# Why does the relaxation energy of a core hole equal the mean shake-up displacement?

## Question

I am trying to connect three things in the O 1s photoelectron spectrum of H₂O: the Koopmans value $-\varepsilon_k$, the position $I_0$ of the main line, and the shake-up satellites. For a Hartree–Fock initial state $\Phi$, the Manne–Åberg sum rule says that the weights $w_n=|\langle\Psi_n^{N-1}|a_k|\Phi\rangle|^2$ obey

$$\sum_n w_n=1,\qquad \sum_n w_nI_n=-\varepsilon_k .$$

How can this be derived when $\Phi$ need not be an eigenstate of the Hamiltonian? From which energy are the $I_n$ measured, and does the rule force the main line to lie below $-\varepsilon_k$? I would like to see each step, and a small example in which both sides can be calculated separately.

## Answer

Removing an electron from $\Phi$ leaves a determinant with frozen orbitals. The spectrum is the energy distribution of that determinant over the eigenstates of the ion, so its centroid is the determinant's mean energy. This mean lies $-\varepsilon_k$ above the Hartree–Fock energy of the neutral molecule, which is therefore the energy from which the $I_n$ have to be measured.

### 1. Premises and conventions

**Premise 1: the Hamiltonian.** The nuclei are fixed, and their mutual repulsion is left out because it cancels in energy differences. The electrons occupy a finite orthonormal set of spin orbitals, the same for molecule and ion, with

$$H=\sum_{pq}h_{pq}\,a_p^\dagger a_q+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,a_p^\dagger a_q^\dagger a_sa_r . \tag{1}$$

Here $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$, with $p,r$ belonging to the first electron and $q,s$ to the second. This integral changes sign when $p,q$ or $r,s$ are exchanged. The operators obey $a_pa_q^\dagger+a_q^\dagger a_p=\delta_{pq}$, and any two annihilators anticommute.

**Premise 2: the initial state.** The initial state is the normalised $N$-electron Hartree–Fock determinant $\Phi$, with energy $E_{\rm HF}=\langle\Phi|H|\Phi\rangle$. Its orbitals are canonical, meaning that they diagonalise the Fock matrix:

$$f_{pq}=h_{pq}+\sum_{j\ \rm occ}\langle pj\|qj\rangle=\varepsilon_p\,\delta_{pq}. \tag{2}$$

The spin orbital $k$ is occupied in $\Phi$. In your case it is one of the two O 1s spin orbitals.

**Premise 3: the final states.** The $\Psi_n$ are a complete orthonormal set of eigenstates of $H$ with $N-1$ electrons, $H\Psi_n=E_n\Psi_n$. Define

$$I_n=E_n-E_{\rm HF},\qquad w_n=|\langle\Psi_n|a_k|\Phi\rangle|^2 . \tag{3}$$

The label $n=0$ marks the state of largest weight, the main line. It need not be the ground state of the ion. Every other state with nonzero weight is called a satellite.

**Premise 4: sudden removal.** The photoelectron leaves in an orbital $\kappa$ that is orthogonal to the basis and does not interact with the ion, so the final state is $a_\kappa^\dagger\Psi_n$. Of the one-electron transition operator we keep the term $d\,a_\kappa^\dagger a_k$. The photon energy suffices to open every line, and both $d$ and the density of photoelectron states are taken as constant across the spectrum.

Since $\kappa$ is empty in $a_k\Phi$, the transition amplitude is

$$d\,\langle\Psi_n|a_\kappa a_\kappa^\dagger a_k|\Phi\rangle=d\,\langle\Psi_n|a_k|\Phi\rangle .$$

By Fermi's golden rule, valid to first order in the light field, the intensity of line $n$ is then $w_n$ times a factor common to all lines. Premises 1–3 give the sum rules for the $w_n$, and premise 4 turns them into statements about intensities.

### 2. The weights add up to one

Write $|k\rangle=a_k|\Phi\rangle$ for the frozen-hole determinant. Because $k$ is occupied, $\Phi$ is an eigenstate of the occupation number of $k$:

$$a_k^\dagger a_k|\Phi\rangle=|\Phi\rangle,\qquad \langle\Phi|a_k^\dagger a_k=\langle\Phi| . \tag{4}$$

The state $|k\rangle$ has $N-1$ electrons, and in that space $\sum_n|\Psi_n\rangle\langle\Psi_n|$ is the identity. Hence

$$\sum_nw_n=\sum_n\langle k|\Psi_n\rangle\langle\Psi_n|k\rangle=\langle\Phi|a_k^\dagger a_k|\Phi\rangle=1 . \tag{5}$$

The satellites together thus carry the weight $1-w_0$ that is missing from the main line.

### 3. The centroid is the Koopmans value

**Step 1: turn the sum into an expectation value.** In the same space $H=\sum_nE_n|\Psi_n\rangle\langle\Psi_n|$, so

$$\sum_nw_nE_n=\langle k|H|k\rangle=\langle\Phi|a_k^\dagger Ha_k|\Phi\rangle . \tag{6}$$

The individual eigenstates of the ion have dropped out.

**Step 2: move $H$ past $a_k$.** Substituting $Ha_k=a_kH-[a_k,H]$ gives

$$\langle k|H|k\rangle=\langle\Phi|a_k^\dagger a_kH|\Phi\rangle-\langle\Phi|a_k^\dagger[a_k,H]|\Phi\rangle .$$

In the first term, let $a_k^\dagger a_k$ act to the left. By (4) that term is $\langle\Phi|H|\Phi\rangle$, and so

$$\langle k|H|k\rangle=E_{\rm HF}-\langle\Phi|a_k^\dagger[a_k,H]|\Phi\rangle . \tag{7}$$

This answers your first question. The step uses the fact that $\Phi$ is an eigenstate of $a_k^\dagger a_k$, and it does not require $\Phi$ to be an eigenstate of $H$.

**Step 3: evaluate the commutator.** Anticommuting $a_k$ through each operator string gives

$$[a_k,a_p^\dagger a_q]=\delta_{kp}\,a_q,$$

$$[a_k,a_p^\dagger a_q^\dagger a_sa_r]=(\delta_{kp}\,a_q^\dagger-\delta_{kq}\,a_p^\dagger)\,a_sa_r .$$

Insert these into (1). In the term with $\delta_{kq}$, rename $p$ as $q$ and use $\langle qk\|rs\rangle=-\langle kq\|rs\rangle$. The two two-electron terms are then equal, and

$$[a_k,H]=\sum_qh_{kq}\,a_q+\frac12\sum_{qrs}\langle kq\|rs\rangle\,a_q^\dagger a_sa_r . \tag{8}$$

**Step 4: take the expectation value.** Different determinants are orthogonal, so a string of operators has a nonzero expectation value in $\Phi$ when it refills the orbitals it has emptied, and vanishes otherwise. With $\nu_q=1$ for occupied and $\nu_q=0$ for empty orbitals,

$$\langle\Phi|a_k^\dagger a_q|\Phi\rangle=\delta_{kq},$$

$$\langle\Phi|a_k^\dagger a_q^\dagger a_sa_r|\Phi\rangle=\nu_q\,(\delta_{kr}\delta_{qs}-\delta_{ks}\delta_{qr}).$$

Equation (8) therefore yields

$$\langle\Phi|a_k^\dagger[a_k,H]|\Phi\rangle=h_{kk}+\frac12\sum_{j\ \rm occ}\big(\langle kj\|kj\rangle-\langle kj\|jk\rangle\big).$$

By antisymmetry the bracket equals $2\langle kj\|kj\rangle$. The right side is then the diagonal Fock element $f_{kk}=\varepsilon_k$ of (2), and (7) becomes Koopmans' relation

$$\langle k|H|k\rangle=E_{\rm HF}-\varepsilon_k . \tag{9}$$

**Step 5: subtract the reference energy.** Combine (6) with (9), and use (5) to write $E_{\rm HF}=\sum_nw_nE_{\rm HF}$. The result is

$$\boxed{\;\sum_nw_nI_n=-\varepsilon_k\;} \tag{10}$$

### 4. The relaxation energy

Define the relaxation energy as the distance of the main line below the Koopmans value, $R=-\varepsilon_k-I_0$. By (5), $I_0=\sum_nw_nI_0$. Subtracting this from (10) gives

$$\boxed{\;R=-\varepsilon_k-I_0=\sum_{n\ne0}w_n\,(I_n-I_0)\;} \tag{11}$$

where the term $n=0$ has dropped out because its displacement is zero. If $R\neq0$, at least one term on the right is nonzero. A main line that is shifted from the Koopmans value must therefore be accompanied by a satellite.

The mean in (11) is normalised to the whole spectrum, main line included. For $w_0<1$, the mean displacement of the satellites taken by themselves is

$$\bar D=\frac{\sum_{n\ne0}w_n(I_n-I_0)}{\sum_{n\ne0}w_n}=\frac{R}{1-w_0}. \tag{12}$$

**What $R$ contains.** Equations (3) and (9) give $R=\langle k|H|k\rangle-E_0$. If $E_{\rm opt}$ is the energy of the core-hole determinant with reoptimised orbitals, then

$$R=\big(\langle k|H|k\rangle-E_{\rm opt}\big)+\big(E_{\rm opt}-E_0\big).$$

The first bracket is the orbital relaxation, and the second is minus the correlation energy of the ion's main-line state. The satellite sum measures the two together.

**Changing the reference.** Let the $N$-electron ground state of $H$ have the energy $E_{\rm HF}+E_{\rm corr}$, where $E_{\rm corr}\le0$ by the variational principle. Ionisation energies measured from that state are $\tilde I_n=I_n-E_{\rm corr}$. With the same weights (3),

$$\sum_nw_n\tilde I_n=-\varepsilon_k-E_{\rm corr},\qquad -\varepsilon_k-\tilde I_0=R+E_{\rm corr}. \tag{13}$$

The displacements, and hence the satellite sum, are unchanged. The centroid moves by $-E_{\rm corr}$, so the choice of $E_{\rm HF}$ in (3) is part of the statement of (10).

### 5. The sign of the relaxation energy

An eigenstate of the ion that lies below the main line, such as one with a valence hole in place of the core hole, enters (11) with a negative displacement if it carries weight. To fix the sign we add a premise.

**Premise 5: core–valence separation.** The core orbital is doubly occupied in $\Phi$, the Hamiltonian commutes with the number $\hat n_c$ of electrons in it, and no state with one core hole lies below the main line.

The $\Psi_n$ can now be chosen with definite core occupation. Since $|k\rangle$ has core occupation 1, states with any other core occupation have zero weight. Every term of (11) is then nonnegative, so $R\ge0$ and $I_0\le-\varepsilon_k$. It also follows that a sum over some of the satellites gives a lower bound on $R$.

If every satellite is displaced by at least $D_{\min}>0$, then (11) gives $R\ge(1-w_0)D_{\min}$, which bounds the total satellite weight:

$$1-w_0\le\frac{R}{D_{\min}}. \tag{14}$$

### 6. The same result from the propagator

Let $M=H-E_{\rm HF}$ act in the space of $N-1$ electrons. The electron-removal propagator formed with $\Phi$, at a complex energy $\omega$, is

$$G_k(\omega)=\langle k|(\omega+M)^{-1}|k\rangle=\sum_n\frac{w_n}{\omega+I_n}. \tag{15}$$

Complete $|k\rangle$ to an orthonormal basis with states $|\mu\rangle$ that diagonalise $M$ within the complement of $|k\rangle$. Call their diagonal elements $K_\mu$ and their couplings $V_\mu=\langle\mu|M|k\rangle$. By (9), $\langle k|M|k\rangle=-\varepsilon_k$. The equation $(\omega+M)|x\rangle=|k\rangle$ then has the components

$$(\omega-\varepsilon_k)\,x_k+\sum_\mu V_\mu^*x_\mu=1,\qquad V_\mu x_k+(\omega+K_\mu)\,x_\mu=0 .$$

Eliminating $x_\mu$ and using $x_k=G_k$ gives

$$G_k(\omega)=\left[\omega-\varepsilon_k-\sum_\mu\frac{|V_\mu|^2}{\omega+K_\mu}\right]^{-1}. \tag{16}$$

Put $\Lambda^2=\sum_\mu|V_\mu|^2$, the squared norm of the part of $M|k\rangle$ orthogonal to $|k\rangle$. For large $|\omega|$, (16) expands as

$$G_k=\frac1\omega+\frac{\varepsilon_k}{\omega^2}+\frac{\varepsilon_k^2+\Lambda^2}{\omega^3}+\dots,$$

while the corresponding coefficients of (15) are $\sum_nw_n$, $-\sum_nw_nI_n$ and $\sum_nw_nI_n^2$. The first two orders reproduce (5) and (10). The third gives the variance of the spectrum,

$$\sum_nw_n(I_n+\varepsilon_k)^2=\Lambda^2 . \tag{17}$$

The couplings thus set the spread of the spectrum and leave its centroid fixed.

Now diagonalise $M$ within any subspace that contains $|k\rangle$, for example the span of the one-hole and two-hole–one-particle determinants. The element $\langle k|M|k\rangle$ is unchanged, and the eigenvectors are complete in that subspace. The truncated calculation therefore obeys (5), (10) and (11) with its own weights and energies. Even the subspace consisting of $|k\rangle$ alone does so, with $w_0=1$ and $R=0$, so satisfying the sum rule does not establish that the individual lines are right.

### 7. Illustration: a model of the O 1s spectrum of H₂O

Keep the O 1s orbital and two equivalent O–H bonds, $b=1,2$. Each bond has an oxygen hybrid $A$ and a hydrogen orbital $B$, all orthonormal. The lone pairs are held frozen and left out, and the bond electrons do not interact with one another. For the remaining six electrons take

$$H=e_c\hat n_c+\sum_{b,\sigma}\Big[\frac\Delta2\,(B^\dagger B-A^\dagger A)-t\,(A^\dagger B+B^\dagger A)\Big]_{b\sigma}+U(\hat n_c-2)\,\hat n_A , \tag{18}$$

where $\sigma$ is the spin and $\hat n_A$ counts the electrons in both oxygen hybrids. This has the form (1) and commutes with $\hat n_c$. The four parameters are assumed round values, so the numbers below belong to the model:

- bare core level $e_c$ = −600 eV;
- height of the hydrogen level above the oxygen hybrid, $\Delta$ = 4 eV;
- hopping energy $t$ = 7 eV;
- repulsion between a core electron and an electron in an oxygen hybrid, $U$ = 16 eV.

**Neutral molecule.** With the core full, the last term of (18) vanishes. Each of the four channels $(b,\sigma)$ holds one electron, governed in the basis $(A,B)$ by

$$T=\begin{pmatrix}-\Delta/2&-t\\-t&\Delta/2\end{pmatrix}.$$

Define $\Omega>0$ and $\theta$ by $\Omega\cos\theta=\Delta$ and $\Omega\sin\theta=2t$. The bonding orbital is $(\cos\frac\theta2,\ \sin\frac\theta2)$, with energy $-\Omega/2$. The valence Fock matrix is $T$ itself, and no Fock element links core and valence orbitals. The determinant with the core and the four bonding spin orbitals filled is therefore a Hartree–Fock state, and in this model also an eigenstate of $H$. Its energy and, from (2), its core orbital energy are

$$E_{\rm HF}=2e_c-2\Omega,\qquad \varepsilon_k=e_c+4U\cos^2\tfrac\theta2=e_c+2U(1+\cos\theta). \tag{19}$$

**Core-ionised molecule.** With one core electron removed, each oxygen hybrid is lowered by $U$. Define $\Omega'>0$ and $\theta'$ by $\Omega'\cos\theta'=\Delta+U$ and $\Omega'\sin\theta'=2t$. The new bonding and antibonding levels are $-U/2\mp\Omega'/2$, and the new antibonding orbital is $(-\sin\frac{\theta'}2,\ \cos\frac{\theta'}2)$. Its squared overlap with the old bonding orbital is the shake-up probability per electron,

$$P=\sin^2\frac{\theta-\theta'}2 .$$

The four channels are independent, so their probabilities multiply. The $\binom4m$ states with $m$ electrons promoted share the energy $e_c-2U-2\Omega'+m\Omega'$. They form one line, with position and total weight

$$I_m=-e_c-2U+2\Omega-2\Omega'+m\Omega',\qquad W_m=\binom4mP^m(1-P)^{4-m}. \tag{20}$$

**The relaxation energy from the energies.** Equations (19) and (20) give

$$R=-\varepsilon_k-I_0=2\,(\Omega'-\Omega-U\cos\theta). \tag{21}$$

**The relaxation energy from the intensities.** The binomial distribution in (20) has mean $4P$, so

$$\sum_mW_m(I_m-I_0)=4P\,\Omega'=2\Omega'\,[1-\cos(\theta-\theta')].$$

The addition theorem gives $\Omega'\cos(\theta-\theta')=(\Delta+U)\cos\theta+2t\sin\theta=\Omega+U\cos\theta$. The satellite sum therefore equals (21), as (11) requires.

**Numbers.** The assumed parameters give $\Omega$ = 14.56 eV, $\Omega'$ = 24.41 eV and $P$ = 0.1118. By (20), $W_{m+1}/W_m\le4P/(1-P)$. Since $P<1/5$, this ratio is below one, and the line $m=0$ has the largest weight. No state with one core hole lies below it, so premise 5 holds. The spectrum is:

| $m$ | $I_m$ (eV) | $I_m-I_0$ (eV) | $W_m$ | $W_m(I_m-I_0)$ (eV) |
|---|---|---|---|---|
| 0 (main line) | 548.29 | 0 | 0.62244 | 0 |
| 1 | 572.71 | 24.41 | 0.31330 | 7.649 |
| 2 | 597.12 | 48.83 | 0.05914 | 2.887 |
| 3 | 621.53 | 73.24 | 0.00496 | 0.363 |
| 4 | 645.95 | 97.65 | 0.00016 | 0.015 |

The weights add up to 1. The centroid of the five lines is 559.21 eV, and the Koopmans value from (19) is 559.21 eV. The main line lies $R$ = 10.91 eV below it by (21), and the last column adds up to the same 10.91 eV.

The satellites carry the weight $1-W_0$ = 0.378, below the bound $R/\Omega'$ = 0.447 from (14). By (12) their own centroid lies 28.9 eV above the main line. The main line and the first satellite together hold 93.6 % of the intensity, but the first satellite supplies 70.1 % of $R$. The remaining 3.27 eV of the model's relaxation energy comes from the lines with two or more electrons shaken up.

The curve for the full satellite sum $\sum_m W_m(I_m-I_0)$ coincides with $R$ from (21) at every core–valence repulsion $U$, here varied at fixed $\Delta$ = 4 eV and $t$ = 7 eV. The sums over the first satellite and over the first two are lower bounds on $R$, nearly exhausting it at small $U$ and falling further short as multiple shake-up grows. The vertical line marks the value $U$ = 16 eV used in the table.

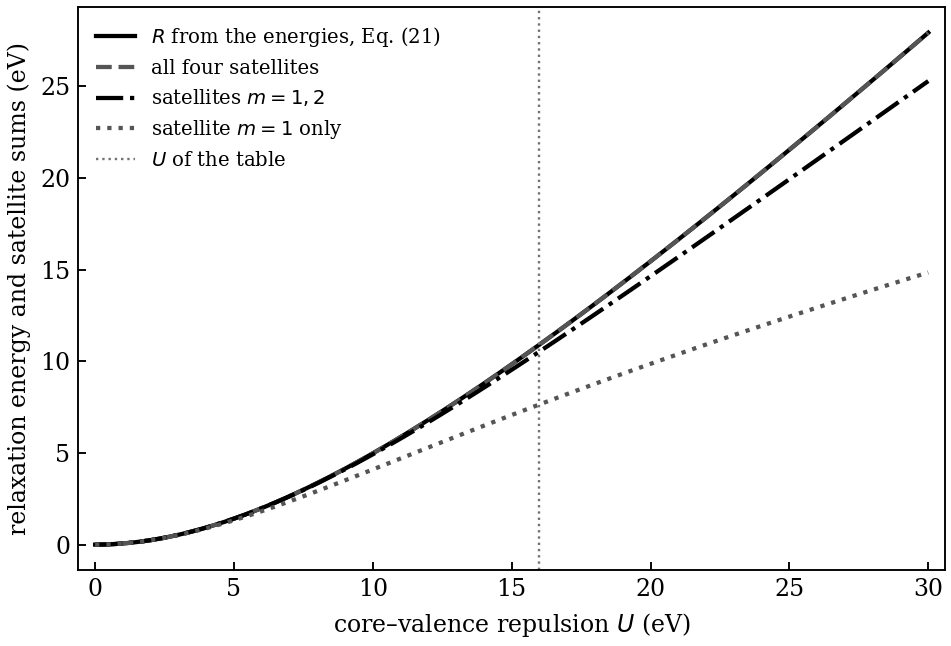

